\section*{Freezing of column leakage onto the most over-erased cells}

The off-state leakage of a NOR column is a sum of cell currents, each exponential in the cell's threshold voltage. We derive the size of this sum in a typical column and show that, once the threshold spread passes a critical value, a few cells in the over-erased tail carry it.

\subsection*{Premises and notation}

\begin{enumerate}
\item The column has $N$ cells in parallel. The hierarchical switches joining its local bit-line segments to the global bit line are all closed, and switches and lines have no resistance. All cells see the same drain bias and the same off-level word-line voltage, and their currents add.
\item The thresholds $V_{T,i}$ are independent Gaussian variables with median $V_m$ and standard deviation $s$.
\item At every threshold, a cell leaks $I_i=I_0\exp[-(V_{T,i}-V_m)/v]$. Here $I_0$ is the median-cell leakage, and the slope $v>0$, common to all cells, is the threshold shift that changes the current by a factor $e$. The swing per decade is $v\ln 10$.
\end{enumerate}

The variable $x_i=(V_m-V_{T,i})/s$ is standard normal, and it is large and positive for an over-erased cell. In units of $I_0$ the column leakage is
\begin{equation}
Z=\sum_{i=1}^{N}e^{\beta x_i},\qquad \beta=\frac{s}{v}.
\end{equation}
Angle brackets denote averages over columns, and ``typical'' refers to the median over columns. We abbreviate
\begin{equation}
L=\ln N,\qquad c=\sqrt{2L},\qquad b=\frac{\beta}{c}.
\end{equation}
Limits are taken as $N\to\infty$ at fixed $b>0$. A random quantity is \emph{bounded in probability}, written $O_P(1)$, if a bound independent of $N$ can be chosen that its magnitude exceeds with arbitrarily small probability for all large $N$.

Let $\varphi(x)=e^{-x^2/2}/\sqrt{2\pi}$ be the standard normal density, $\Phi$ its cumulative distribution and $Q=1-\Phi$ its upper tail. For $x>0$ we use the Mills-ratio and Chernoff bounds
\begin{equation}\label{eq:tail}
\frac{x\,\varphi(x)}{1+x^2}\le Q(x)\le\frac{\varphi(x)}{x},\qquad Q(x)\le e^{-x^2/2}.
\end{equation}

\subsection*{Step 1: the mean leakage}

Completing the square gives $e^{k\beta x}\varphi(x)=e^{k^2\beta^2/2}\varphi(x-k\beta)$. The $k$th moment of one cell's current, counting values of $x$ up to a cutoff $h$, is therefore
\begin{equation}\label{eq:moments}
M_k(h)=\int_{-\infty}^{h}e^{k\beta x}\varphi(x)\,dx=e^{k^2\beta^2/2}\,\Phi(h-k\beta).
\end{equation}
Setting $k=1$ and $h=\infty$ gives
\begin{equation}\label{eq:mean}
\langle Z\rangle=Ne^{\beta^2/2}=N^{1+b^2}.
\end{equation}
The integrand for $k=1$ is a Gaussian of unit width centred on $x=\beta$, so the mean comes from cells near that depth. We next find how deep a column of $N$ cells reaches.

\subsection*{Step 2: the most over-erased cell}

Let $x_{\max}$ be the largest $x_i$. Since $N\varphi(c)=1/\sqrt{2\pi}$, the union bound and \eqref{eq:tail} give
\begin{equation}\label{eq:empty}
P(x_{\max}>c)\le NQ(c)\le\frac{1}{\sqrt{4\pi L}}\to0.
\end{equation}
To locate $x_{\max}$ more closely, define $u$ as the depth beyond which one cell lies on average:
\begin{equation}
NQ(u)=1,\qquad A=\frac{N\varphi(u)}{u}.
\end{equation}
The depth $u$ grows without bound with $N$, and \eqref{eq:tail} gives $1\le A\le1+u^{-2}$, so $A\to1$. The logarithm of the definition of $A$ reads $u^2=c^2-\ln(2\pi u^2)-2\ln A$. Hence $u/c\to1$ and $u^2=c^2-\ln(4\pi L)+o(1)$. Dividing $u^2-c^2$ by $u+c$ yields
\begin{equation}\label{eq:u}
u=c-\frac{\ln(4\pi L)}{2c}+o(1/c).
\end{equation}

Now magnify the tail with the variable $y=u(x-u)$. The mean number of cells per unit $y$ is
\begin{equation}\label{eq:rho}
\rho(y)=\frac{N}{u}\,\varphi\!\left(u+\frac{y}{u}\right)=A\,e^{-y-y^2/(2u^2)}\le A\,e^{-y}.
\end{equation}
By dominated convergence, the mean number $n(y)$ of cells beyond $y$ tends to $e^{-y}$. The cells are independent, so
\begin{equation}\label{eq:gumbel}
P(y_{\max}\le y)=\left[1-\frac{n(y)}{N}\right]^N\to\exp(-e^{-y}).
\end{equation}
Thus $y_{\max}=O_P(1)$, and $x_{\max}/c\to1$ in probability. The cells that supply the mean, near $x=bc$, lie inside the range a typical column reaches when $b<1$ and outside it when $b>1$.

\subsection*{Step 3: below the critical spread}

Take $b<1$, and let $\tilde Z$ be the sum over cells with $x_i\le c$. By \eqref{eq:empty}, $\tilde Z=Z$ with probability tending to one. By \eqref{eq:moments},
\begin{equation}
\frac{\langle\tilde Z\rangle}{\langle Z\rangle}=\Phi\bigl((1-b)c\bigr)\to1.
\end{equation}
Variances of independent terms add, and each is at most the term's second moment, so
\begin{equation}\label{eq:var}
\frac{\operatorname{Var}\tilde Z}{\langle Z\rangle^2}\le\frac{NM_2(c)}{N^2e^{\beta^2}}=e^{\beta^2-c^2/2}\,\Phi(c-2\beta).
\end{equation}
For $b\le1/2$, use $\Phi\le1$: the right side is at most $N^{2b^2-1}\le N^{-1/2}$. For $1/2<b<1$, apply the Chernoff bound to $\Phi(c-2\beta)=Q(2\beta-c)$. The right side is then at most
\begin{equation}
e^{\beta^2-c^2/2-(2\beta-c)^2/2}=e^{-(c-\beta)^2}=N^{-2(1-b)^2}.
\end{equation}
Both bounds vanish in the limit. Chebyshev's inequality gives $\tilde Z/\langle Z\rangle\to1$ in probability, and therefore
\begin{equation}\label{eq:below}
\frac{Z}{Ne^{\beta^2/2}}\to1\quad\text{in probability},\qquad b<1.
\end{equation}

\subsection*{Step 4: above the critical spread}

Take $b>1$, and measure the leakage in units of the current of a cell at depth $u$:
\begin{equation}
Z=e^{\beta u}\,W,\qquad W=\sum_{i=1}^{N}e^{\gamma y_i},\qquad \gamma=\frac{\beta}{u}\to b.
\end{equation}
Fix a number $K>1$ and call the cells with $y_i>-\ln K$ the tail. Their mean number tends to $K$. Let $R$ be the contribution of all other cells to $W$. For $N$ large enough that $\gamma>1$, \eqref{eq:rho} gives
\begin{equation}\label{eq:rest}
\langle R\rangle\le A\int_{-\infty}^{-\ln K}e^{(\gamma-1)y}\,dy=\frac{A\,K^{1-\gamma}}{\gamma-1}\to\frac{K^{1-b}}{b-1}.
\end{equation}
If the tail of a given column holds $m$ cells, then
\begin{equation}
e^{\gamma y_{\max}}\le W\le R+m\,e^{\gamma y_{\max}}.
\end{equation}
The non-negative quantities $m$ and $R$ have bounded means, so Markov's inequality makes them $O_P(1)$. With \eqref{eq:gumbel}, both $W$ and $1/W$ are then bounded in probability, that is, $\ln W=O_P(1)$. Inserting \eqref{eq:u} into $\ln Z=\beta u+\ln W$ gives
\begin{equation}\label{eq:above}
\ln Z=\beta\sqrt{2\ln N}-\frac{b}{2}\ln(4\pi\ln N)+O_P(1),\qquad b>1.
\end{equation}

The share of the leakage outside the tail is $R/W\le Re^{-\gamma y_{\max}}$. The limit in \eqref{eq:rest} falls to zero as $K$ grows, while the distribution of $y_{\max}$ does not involve $K$. For any prescribed share below one and any confidence below one, we can therefore choose $K$, independent of $N$, so that the tail carries at least that share with that confidence. In this sense a few cells carry the column leakage.

\subsection*{Step 5: the two laws and freezing}

At $b=1$, Markov's inequality and \eqref{eq:mean} give $P(Z>LN^2)\le1/L$. Also $\ln Z\ge c\,x_{\max}$, and $c\,x_{\max}/L\to2$ by Step 2. Hence $\ln Z/L\to2$. Together with \eqref{eq:below} and \eqref{eq:above}, this shows that $\ln Z/L$ converges in probability to $1+b^2$ for $b\le1$ and to $2b$ for $b\ge1$. Its median has the same limit, so under premises 1--3 the typical leakage obeys
\begin{equation}\label{eq:result}
\ln Z_{\mathrm{typ}}\simeq
\begin{cases}
\ln N+\dfrac{s^2}{2v^2}, & s/v\le\sqrt{2\ln N},\\[2ex]
\dfrac{s}{v}\sqrt{2\ln N}, & s/v\ge\sqrt{2\ln N},
\end{cases}
\end{equation}
where $\simeq$ means that the ratio of the two sides tends to one.

Below the critical spread $s_c=v\sqrt{2\ln N}$, the form $N\exp[s^2/(2v^2)]$ gives the leakage itself, by \eqref{eq:below}. Above it, $\exp[(s/v)\sqrt{2\ln N}]$ gives the leading exponent; by \eqref{eq:above} the leakage carries a further factor $(4\pi\ln N)^{-b/2}$ and a random factor of order one. There the mean exceeds the typical value, with $\ln(\langle Z\rangle/Z_{\mathrm{typ}})\simeq(b-1)^2\ln N$.

To see what freezes, define $\Delta V=v\ln Z_{\mathrm{typ}}$. A single cell with threshold $V_m-\Delta V$ would leak as much as the typical column. On the first branch of \eqref{eq:result}, $\Delta V\simeq vL+s^2/(2v)$, whose derivative with respect to $v$ is $L(1-b^2)$. Lowering $v$ at fixed $s$ and $N$ thus lowers $\Delta V$ until $b=1$. From there on $\Delta V\simeq s\sqrt{2\ln N}$, independent of $v$: to leading order it is frozen at the depth of the most over-erased cell.

\subsection*{Step 6: bounds at finite $N$}

For a column of given size we can bracket the median without taking a limit. Since $P(x_{\max}\le x)=\Phi(x)^N$, the median current of the worst cell is
\begin{equation}\label{eq:worst}
Z_1=e^{\beta x_{1/2}},\qquad \Phi(x_{1/2})^N=\frac12.
\end{equation}
A sum of positive terms is at least its largest term, so $Z_{\mathrm{typ}}\ge Z_1$.

Next choose $h$ with $\Phi(h)^N=3/4$ and condition on $x_{\max}\le h$. The cells remain independent, and the conditional mean and variance of $Z$ are
\begin{equation}
\mu=\frac{NM_1(h)}{\Phi(h)},\qquad \sigma^2=N\left[\frac{M_2(h)}{\Phi(h)}-\frac{M_1(h)^2}{\Phi(h)^2}\right].
\end{equation}
Cantelli's inequality bounds the probability of a deviation of $\sqrt2\,\sigma$ or more, in one specified direction, by $1/3$. Each of the events $Z<\mu+\sqrt2\,\sigma$ and $Z>\mu-\sqrt2\,\sigma$ therefore has unconditional probability at least $(3/4)(2/3)=1/2$, and
\begin{equation}\label{eq:bracket}
\max\bigl(Z_1,\ \mu-\sqrt2\,\sigma\bigr)\le Z_{\mathrm{typ}}\le\mu+\sqrt2\,\sigma.
\end{equation}

\subsection*{Numerical illustration}

Take a model column of 16 segments of 256 cells with all hierarchical switches closed, so that $N=4096$. Assume a slope $v=40$ mV, and compare an assumed narrow spread $s=80$ mV with an assumed wide spread $s=240$ mV.

For this column $c=4.08$, $u=3.49$, $x_{1/2}=3.58$ and $h=3.81$. The critical spread is $s_c=163$ mV, which gives $b=0.490$ for the narrow distribution and $b=1.47$ for the wide one. On average 10 cells lie beyond the depth $x_t=2.81$; we call the remaining cells the bulk. The table lists currents, with the unit shown at the head of each column.

\begin{center}
\begin{tabular}{lrr}
\hline
 & Narrow ($10^3I_0$) & Wide ($10^9I_0$)\\
\hline
Mean, $Ne^{\beta^2/2}$ & 30.3 & 269\\
Leading frozen form, $e^{\beta c}$ & -- & 42.5\\
Tail scale, $e^{\beta u}$ & -- & 1.22\\
Lower bound on the median, \eqref{eq:bracket} & 26.0 & 2.18\\
Upper bound on the median, \eqref{eq:bracket} & 32.3 & 8.22\\
Median worst cell, $Z_1$ & 1.30 & 2.18\\
Mean of the bulk, $NM_1(x_t)$ & 24.0 & 0.194\\
\hline
\end{tabular}
\end{center}

With the narrow spread, the mean lies inside the bracket on the median, and the mean leakage of the bulk is 18.5 times the median current of the worst cell.

With the wide spread, the mean exceeds the upper bound on the median by a factor of 32.7, and the leading frozen form exceeds it by a factor of 5.17. The tail scale $e^{\beta u}$ contains the logarithmic correction of \eqref{eq:above}, and the median of the remaining factor $W$ lies between 1.79 and 6.73. The worst cell has a median threshold 860 mV below $V_m$, and the entire bulk of this model column leaks on average 8.9\% of that one cell's median current.

The slope $v$ is varied in the figure at fixed $s=240$ mV and $N=4096$, with each leakage shown as the equivalent threshold shift $v\ln Z$. At large $v$ the bounds \eqref{eq:bracket} on the median follow the mean, but as $v$ falls below $s/c=58.8$ mV, where $b=1$, the shift for the mean rises again while the bounds level off at or somewhat above the worst cell's median depth of 860 mV. The leading-order law \eqref{eq:result} shows the same freezing, at the larger value $sc=979$ mV because it omits the logarithmic correction of \eqref{eq:above}.

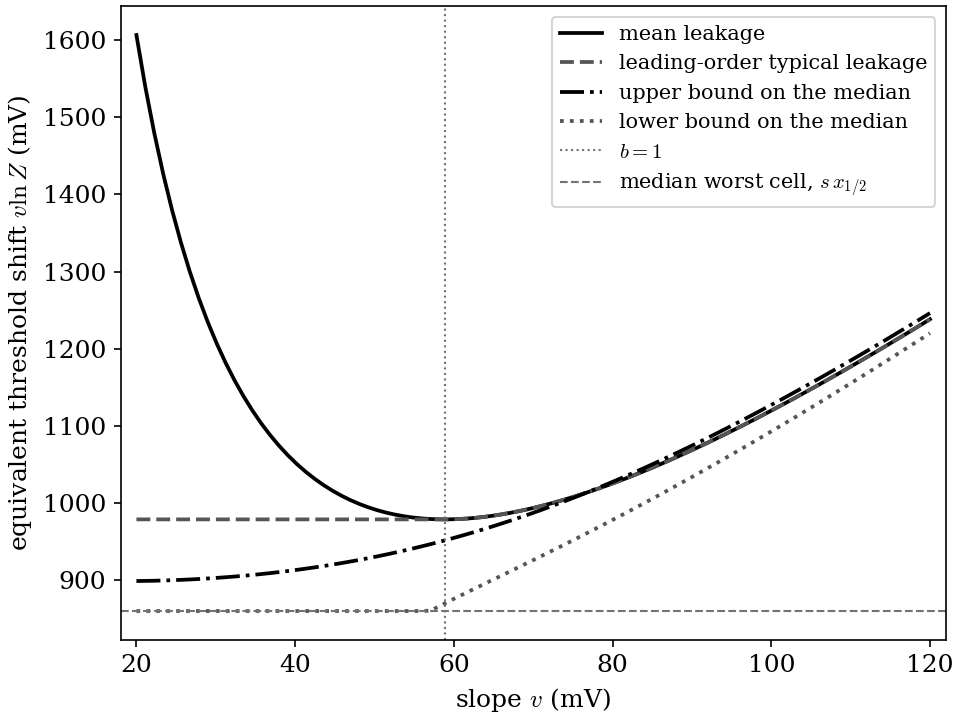

